# Recoupling LS, LK and jK: a p core and an outer g electron in O²⁺

## Conventions and model

- Core: p electron with $n=2$, $L_1=1$, $S_1=\tfrac12$. Outer electron: g electron with $n=5$, $l=4$, $s=\tfrac12$. Coupling order, with Condon–Shortley phases:
  - LS: $L=(L_1,l)$, $S=(S_1,s)$, $J=(L,S)$
  - LK: $L=(L_1,l)$, $K=(L,S_1)$, $J=(K,s)$
  - jK: $J_1=(L_1,S_1)$, $K=(J_1,l)$, $J=(K,s)$
- Model: $H=A_1\,\mathbf L_1\!\cdot\!\mathbf S_1+E_L$, energies as wavenumbers. The electrostatic energy $E_L$ depends on $L$ alone. Exchange and the spin–orbit energy of the outer electron are left out.
- $H$ does not act on $s$, so $\mathbf K=\mathbf L_1+\mathbf l+\mathbf S_1$ is conserved.
- Assumed parameters: $A_1=$ 250 cm⁻¹ and $E_3-E_4=$ 100 cm⁻¹, so that $D=E_4-E_3=$ −100 cm⁻¹.

**Task:** find the separation of the two $K=\tfrac72$ levels. The basis is $L=3,4$ in LK, or $J_1=\tfrac12,\tfrac32$ in jK.

## Wrong attempt (contains an error)

"$K$ is the same in both schemes, so the sizes of the coefficients suffice:"

$$|L,K\rangle=\sum_{J_1}|T_{LJ_1}|\,|J_1,K\rangle,\qquad |T|=\frac1{\sqrt{12}}\begin{pmatrix}\sqrt7&\sqrt5\\ \sqrt5&\sqrt7\end{pmatrix}$$

Rows are $L=3,4$; columns are $J_1=\tfrac12,\tfrac32$. The core energies are $-A_1$ and $A_1/2$. Transforming them to LK gives

$$H_{33}=E_3-\tfrac38A_1,\quad H_{44}=E_4-\tfrac18A_1,\quad H_{34}=\frac{\sqrt{35}}{12}\left(-1+\tfrac12\right)A_1=-\frac{\sqrt{35}}{24}A_1 .$$

The separation follows from $\sqrt{(H_{44}-H_{33})^2+4H_{34}^2}$:

$$\Delta_{\text{wrong}}=\sqrt{D^2+\tfrac12DA_1+\tfrac{11}{36}A_1^2}$$

**Wrong answer:** 129 cm⁻¹.

## Symptom

Set $D=0$. Then $H$ is the core spin–orbit energy plus a constant, and the separation must be $\tfrac12A_1-(-A_1)=\tfrac32A_1$. The wrong formula gives $\tfrac{\sqrt{11}}6A_1$.

The diagonal elements do not reveal the slip, because they contain squares of coefficients. They agree with the projection formula

$$\langle A_1\mathbf L_1\!\cdot\!\mathbf S_1\rangle=\frac{A_1c}{2}\,[K(K+1)-L(L+1)-S_1(S_1+1)],$$

$$c=\frac12\,\frac{L(L+1)+L_1(L_1+1)-l(l+1)}{L(L+1)},$$

which gives $-\tfrac38A_1$ for $L=3$ and $-\tfrac18A_1$ for $L=4$.

## Faulty line

The expansion of $|L,K\rangle$ with $|T_{LJ_1}|$. Equal $K$ means equal eigenvalue of $\mathbf K^2$, not equal states. With moduli, the rows for $L=3$ and $L=4$ have overlap $\sqrt{35}/6$ instead of zero.

## Mended derivation

**LK to jK** (diagonal in $K$). Three steps supply the phase:

1. Swap $L_1,l$ inside $L$: $(-1)^{L_1+l-L}$.
2. Swap $J_1,l$ inside $K$: $(-1)^{J_1+l-K}$.
3. Recouple $l,L_1,S_1$ in this order: $(-1)^{l+L_1+S_1+K}$ times the root and the $6j$ symbol below.

Since $2(L_1+l-L)$ is even, the product is

$$T_{LJ_1}=(-1)^{l+S_1+L+J_1}\sqrt{4(L+\tfrac12)(J_1+\tfrac12)}\begin{Bmatrix}S_1&L_1&J_1\\ l&K&L\end{Bmatrix}.$$

For $K=\tfrac72$:

$$T=\frac1{\sqrt{12}}\begin{pmatrix}\sqrt7&\sqrt5\\ \sqrt5&-\sqrt7\end{pmatrix},\qquad TT^{\mathsf T}=1 .$$

The minus sign changes the off-diagonal element:

$$H_{34}=\frac{\sqrt{35}}{12}\left(-1-\tfrac12\right)A_1=-\frac{\sqrt{35}}8A_1 .$$

With $H_{44}-H_{33}=D+\tfrac14A_1$,

$$\boxed{\Delta=\sqrt{D^2+\tfrac12DA_1+\tfrac94A_1^2}}$$

At $D=0$ this is $\tfrac32A_1$, as required.

The check at $D=0$ is shown here within the full dependence on $D$: the separation of the two $K=\tfrac72$ levels from the mended and the wrong formula, with $A_1=$ 250 cm⁻¹ held fixed. At $D=0$ the mended curve passes through the required $\tfrac32A_1$, while the wrong one lies far below it. For large $|D|$ the two curves approach each other, so the slip is most visible where the electrostatic splitting is small.

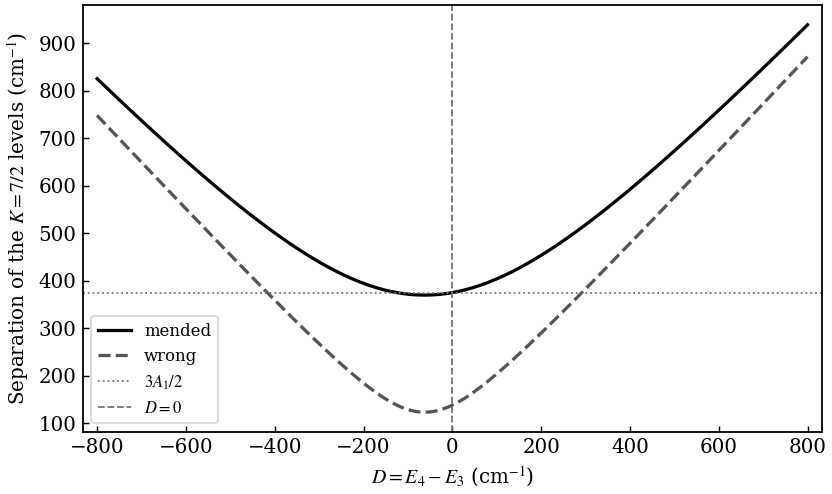

**LS to LK** (diagonal in $L$):

$$\langle LSJ|LKJ\rangle=(-1)^{L+S_1+\frac12+J}\sqrt{4(K+\tfrac12)(S+\tfrac12)}\begin{Bmatrix}L&S_1&K\\ \tfrac12&J&S\end{Bmatrix}$$

**LS to jK:** given $L$ and $K$, the coefficient is the single product $\langle LSJ|LKJ\rangle\,T_{LJ_1}$.

For $J=3$, $K=\tfrac72$, the squared LS–LK coefficients are $\tfrac47$ for ¹F₃ and $\tfrac37$ for ³F₃ when $L=3$, and 1 for ³G₃ when $L=4$. The lower level has the $L=3$ weight

$$w=\frac12\left(1+\frac{D+A_1/4}{\Delta}\right),$$

so its LS weights are $\tfrac47w$, $\tfrac37w$ and $1-w$.

## Size of the error in the O²⁺ model

| Quantity | Wrong | Mended |
|---|---|---|
| Separation of the $K=\tfrac72$ levels (cm⁻¹) | 129 | 372 |
| ¹F₃ weight, lower level, $J=3$ | 0.203 | 0.257 |

The slip makes the separation too small by 243 cm⁻¹, which is 65.3 % of the mended value. It also makes the ¹F₃ weight too small. These values belong to the model with the assumed $A_1$ and $D$.